Dear colleague,

The two flat-band voltages you read after positive and negative bias-temperature stress determine the areal density $N_m$ of mobile ions, once the finite thickness of the ion layer at each interface is taken into account. With $\Delta V_{FB}=V_{FB}^{-}-V_{FB}^{+}$, where the superscript is the sign of the preceding stress, the result derived below is
\begin{equation}
N_m=\frac{C_{ox}\,\Delta V_{FB}}{q\,S(u)},\qquad
S(u)=\coth\frac{u}{2}-\frac{2}{u},\qquad
u=\frac{qV_s}{kT}.
\label{result}
\end{equation}
Here $V_s$ is the magnitude of the voltage across the oxide during stress, $T$ the stress temperature, $q>0$ the elementary charge, and $C_{ox}=\varepsilon/t$ the oxide capacitance per unit area, for thickness $t$ and permittivity $\varepsilon$.

\textbf{Premises and conventions}

The coordinate $x$ runs from the gate, $x=0$, to the silicon, $x=t$. A field $E$ is positive when it points towards the silicon, and a voltage across the oxide is the potential at $x=0$ minus that at $x=t$. I assume the following.

\begin{enumerate}
\item The problem is one-dimensional and $\varepsilon$ is uniform. The interior of the oxide contains $N_m$ mobile ions per unit area, each of charge $+q$, and no other charge.
\item The ions neither enter nor leave the oxide, and they do not bind at its interfaces. Their concentration $n(x)$ is low enough for the Einstein relation $D=\mu kT/q$ between diffusion coefficient and mobility.
\item Each stress holds the oxide voltage at $+V_s$ or $-V_s$ until the ion profile is steady. Cooling preserves that profile, and the flat-band reading does not disturb it.
\item The gate-to-silicon work-function difference, expressed as a voltage $\phi_{ms}$, and the charge $Q_i$ per unit area at the silicon interface are the same in both flat-band readings.
\item The field of the ions themselves is first neglected during stress. This is the dilute limit. A bound on the effect of that field follows later.
\end{enumerate}

\textbf{What the flat-band voltage measures}

At flat band the field in the silicon vanishes. Gauss's law across the interface charge then gives $E(t^-)=-Q_i/\varepsilon$ just inside the oxide. Integrating $dE/dx=qn/\varepsilon$ back from the silicon gives
\begin{equation}
E(x)=-\frac{1}{\varepsilon}\left[Q_i+q\int_x^t n(x')\,dx'\right].
\label{fbfield}
\end{equation}
The oxide voltage is the integral of this field from $0$ to $t$. In the double integral, an ion at $x'$ contributes for every $x$ between $0$ and $x'$, so exchanging the order of integration produces a factor $x'$. The band bending is zero, so the gate voltage is $\phi_{ms}$ plus the oxide voltage:
\begin{equation}
V_{FB}=\phi_{ms}-\frac{Q_i}{C_{ox}}-\frac{q}{\varepsilon}\int_0^t x\,n(x)\,dx
=\phi_{ms}-\frac{Q_i}{C_{ox}}-\frac{qN_m}{C_{ox}}\frac{\bar x}{t}.
\label{vfb}
\end{equation}
Here $\bar x$ is the mean ion position, and the last form uses $\varepsilon=C_{ox}t$. An ion at the gate contributes nothing, and an ion at the silicon contributes with full weight.

Let $\bar x_+$ and $\bar x_-$ be the mean positions after positive and negative stress. The first two terms of (\ref{vfb}) cancel in the difference of the readings, which leaves
\begin{equation}
\Delta V_{FB}=V_{FB}^{-}-V_{FB}^{+}
=\frac{qN_m}{C_{ox}}\,\frac{\bar x_+-\bar x_-}{t}.
\label{difference}
\end{equation}
Positive stress drives the ions towards the silicon, so $\bar x_+>\bar x_-$ and $\Delta V_{FB}$ is positive. What remains is to find the two mean positions.

\textbf{The ion profile under stress}

The ion flux is the sum of drift and diffusion,
\begin{equation}
J=\mu nE-D\frac{dn}{dx}.
\label{flux}
\end{equation}
In the steady state, conservation of ions makes $J$ independent of $x$. No ion crosses either interface, so $J$ is zero there and hence throughout the oxide. With the Einstein relation this becomes
\begin{equation}
\frac{d\ln n}{dx}=\frac{qE(x)}{kT}.
\label{slope}
\end{equation}
For positive stress in the dilute limit the field is uniform, $E=V_s/t$. Define the pile-up length
\begin{equation}
\ell=\frac{kT}{qE}=\frac{t}{u}.
\label{ell}
\end{equation}
Equation (\ref{slope}) then integrates to an exponential, and the condition $\int_0^t n\,dx=N_m$ fixes its prefactor:
\begin{equation}
n_+(x)=\frac{N_m}{\ell}\,\frac{e^{x/\ell}}{e^{u}-1}.
\label{profile}
\end{equation}

\textbf{The mean positions}

Let $z=t-x$ be the distance from the silicon. The profile (\ref{profile}) is proportional to $e^{-z/\ell}$, and the two integrals needed are
\begin{equation}
\int_0^t e^{-z/\ell}\,dz=\ell\,(1-e^{-u}),\qquad
\int_0^t z\,e^{-z/\ell}\,dz=\ell^2(1-e^{-u})-\ell t\,e^{-u}.
\label{integrals}
\end{equation}
The second follows by integration by parts. Their ratio is the mean distance from the silicon,
\begin{equation}
d=\ell-\frac{t}{e^{u}-1}.
\label{d}
\end{equation}
Thus $\bar x_+=t-d$. Negative stress of the same magnitude produces the mirror image of this profile, with the ions piled up against the gate, so $\bar x_-=d$. The normalized displacement of the mean position is therefore
\begin{equation}
\frac{\bar x_+-\bar x_-}{t}=1-\frac{2d}{t}
=1-\frac{2}{u}+\frac{2}{e^{u}-1}
=\coth\frac{u}{2}-\frac{2}{u}=S(u).
\label{s}
\end{equation}
The third equality uses $1+2/(e^u-1)=\coth(u/2)$. Inserting (\ref{s}) into (\ref{difference}) and solving for $N_m$ gives (\ref{result}).

\textbf{Reading the correction}

For $u\gg1$ the exponential term in (\ref{s}) can be dropped, and
\begin{equation}
S(u)\simeq1-\frac{2}{u}=1-\frac{2kT}{qEt}.
\label{large}
\end{equation}
Each interface contributes one pile-up length, which accounts for the factor of two. Because $Et=V_s$, the fractional correction at fixed oxide voltage and temperature does not depend on the oxide thickness.

For $u\to0$ the function behaves as $S\simeq u/6$. Its derivative,
\begin{equation}
S'(u)=\frac{2}{u^2}-\frac{1}{2\sinh^2(u/2)},
\label{derivative}
\end{equation}
is positive because $\sinh(u/2)>u/2$. So $S$ rises steadily from zero and is positive for every $u>0$. The form (\ref{large}) instead vanishes at $u=2$, and inserting it into (\ref{difference}) would there give a divergent density. For weak stress, (\ref{result}) is the formula to use.

The approximation merges with the full result at large $u$ but falls away from it towards weak stress and crosses zero at $u=2$, where $S(u)$ is still clearly positive. The two curves show the normalized displacement of the mean ion position in the dilute limit, for stresses of equal magnitude; it depends on voltage and temperature only through $u$.

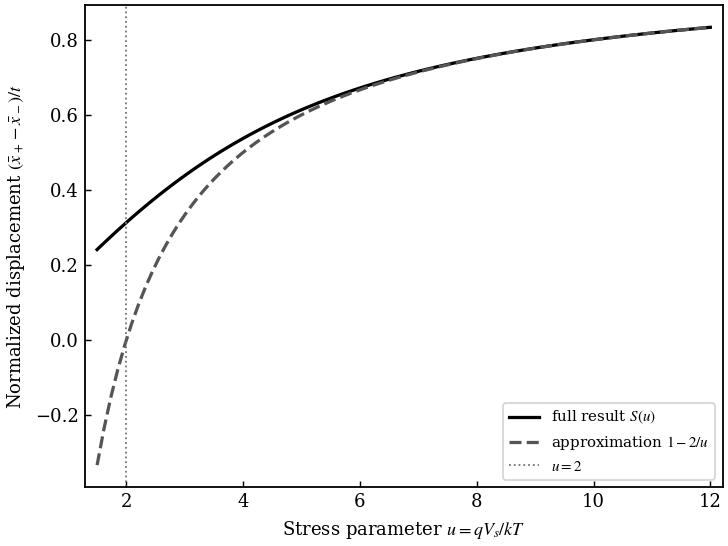

Since $e^u-1>u$, equation (\ref{s}) also shows that $S<1$. The uncorrected estimate
\begin{equation}
N_0=\frac{C_{ox}\,\Delta V_{FB}}{q}=S(u)\,N_m
\label{n0}
\end{equation}
therefore lies below $N_m$, by the fraction $1-S(u)$.

If your two stresses have different magnitudes, let $u_+$ and $u_-$ be their values of $u$. From (\ref{s}), $\bar x_+/t=[1+S(u_+)]/2$ and $\bar x_-/t=[1-S(u_-)]/2$. The factor $S(u)$ in (\ref{result}) is then replaced by the average $[S(u_+)+S(u_-)]/2$.

\textbf{A bound on the effect of the ions' own field}

I now drop the fifth premise and require instead that
\begin{equation}
\frac{qN_m}{\varepsilon}\le\eta\,\frac{V_s}{t},\qquad 0<\eta<1.
\label{eta}
\end{equation}
Under positive stress the field rises from gate to silicon by $qN_m/\varepsilon$ in total, while its average over the oxide remains $V_s/t$. The average lies between the smallest and largest values, so everywhere
\begin{equation}
(1-\eta)\frac{V_s}{t}\le E(x)\le(1+\eta)\frac{V_s}{t}.
\label{range}
\end{equation}
By (\ref{slope}), the logarithmic slope of $n$ lies between $a_1=(1-\eta)u/t$ and $a_2=(1+\eta)u/t$.

To turn this into a statement about $\bar x_+$, write $n(x)=h(x)\,p(x)$, where $p$ is proportional to $e^{a_1x}$ and normalized to one. The function $h$ does not decrease with $x$. With angle brackets denoting averages over $p$,
\begin{equation}
\bar x_+-\langle x\rangle
=\frac{\langle xh\rangle-\langle x\rangle\langle h\rangle}{\langle h\rangle}
=\frac{1}{2\langle h\rangle}\int_0^t\!\!\int_0^t p(x)p(y)\,(x-y)\,[h(x)-h(y)]\,dx\,dy\ge0.
\label{cov}
\end{equation}
The two differences in the integrand never have opposite signs, which proves the inequality. Hence $\bar x_+$ is at least the mean position for the uniform slope $a_1$. With $a_2$ in place of $a_1$, $h$ does not increase, the inequality reverses, and $\bar x_+$ is at most the mean position for the slope $a_2$. Under negative stress the same argument applies with $z$ in place of $x$. Together the two stresses give
\begin{equation}
S\big(u(1-\eta)\big)\le\frac{\bar x_+-\bar x_-}{t}\le S\big(u(1+\eta)\big).
\label{bracket}
\end{equation}
Equation (\ref{difference}) does not depend on how the profiles arose. Dividing $N_0$ by the two ends of (\ref{bracket}) therefore encloses $N_m$. For $u(1-\eta)\gg1$ the ion field merely rescales the pile-up term $2/u$ by a factor between $1/(1+\eta)$ and $1/(1-\eta)$.

\textbf{Numerical illustration: Li$^+$ in a field oxide}

Consider a model field oxide of thickness $500\,\mathrm{nm}$ containing Li$^+$ ions, stressed at $150\,^\circ\mathrm{C}$, or $T=423.15\,\mathrm{K}$. The ion species enters through its charge $+q$. I take an assumed relative permittivity of $4$, an oxide voltage of magnitude $V_s=5\,\mathrm{V}$ in both stresses, and a made-up reading $\Delta V_{FB}=0.3\,\mathrm{V}$.

The stress field is $10\,\mathrm{V\,\mu m^{-1}}$, and (\ref{result}) and (\ref{ell}) give $u=137$ and $\ell=3.65\,\mathrm{nm}$. The exponential term in (\ref{s}) is less than a millionth of the pile-up term $2/u$, and $S=0.9854$.

The capacitance corresponds to $C_{ox}/q=442\,\mathrm{V^{-1}\,\mu m^{-2}}$. The uncorrected density is $N_0=132.6\,\mathrm{\mu m^{-2}}$, and the corrected one is
\begin{equation}
N_m=\frac{N_0}{S}=134.6\,\mathrm{\mu m^{-2}}.
\label{number}
\end{equation}
Omitting the pile-up correction would underestimate the model's ion density by $1.46\,\%$.

For the ion field I assume the bound $\eta=0.1$ in (\ref{eta}). The enclosure (\ref{bracket}) then places $N_m$ between $134.4$ and $134.8\,\mathrm{\mu m^{-2}}$. Even the upper value produces an ion field of $6.10\,\%$ of the stress field, which is consistent with the assumed bound. The whole interval lies above $N_0$, so the sign of the pile-up correction survives the ions' own field.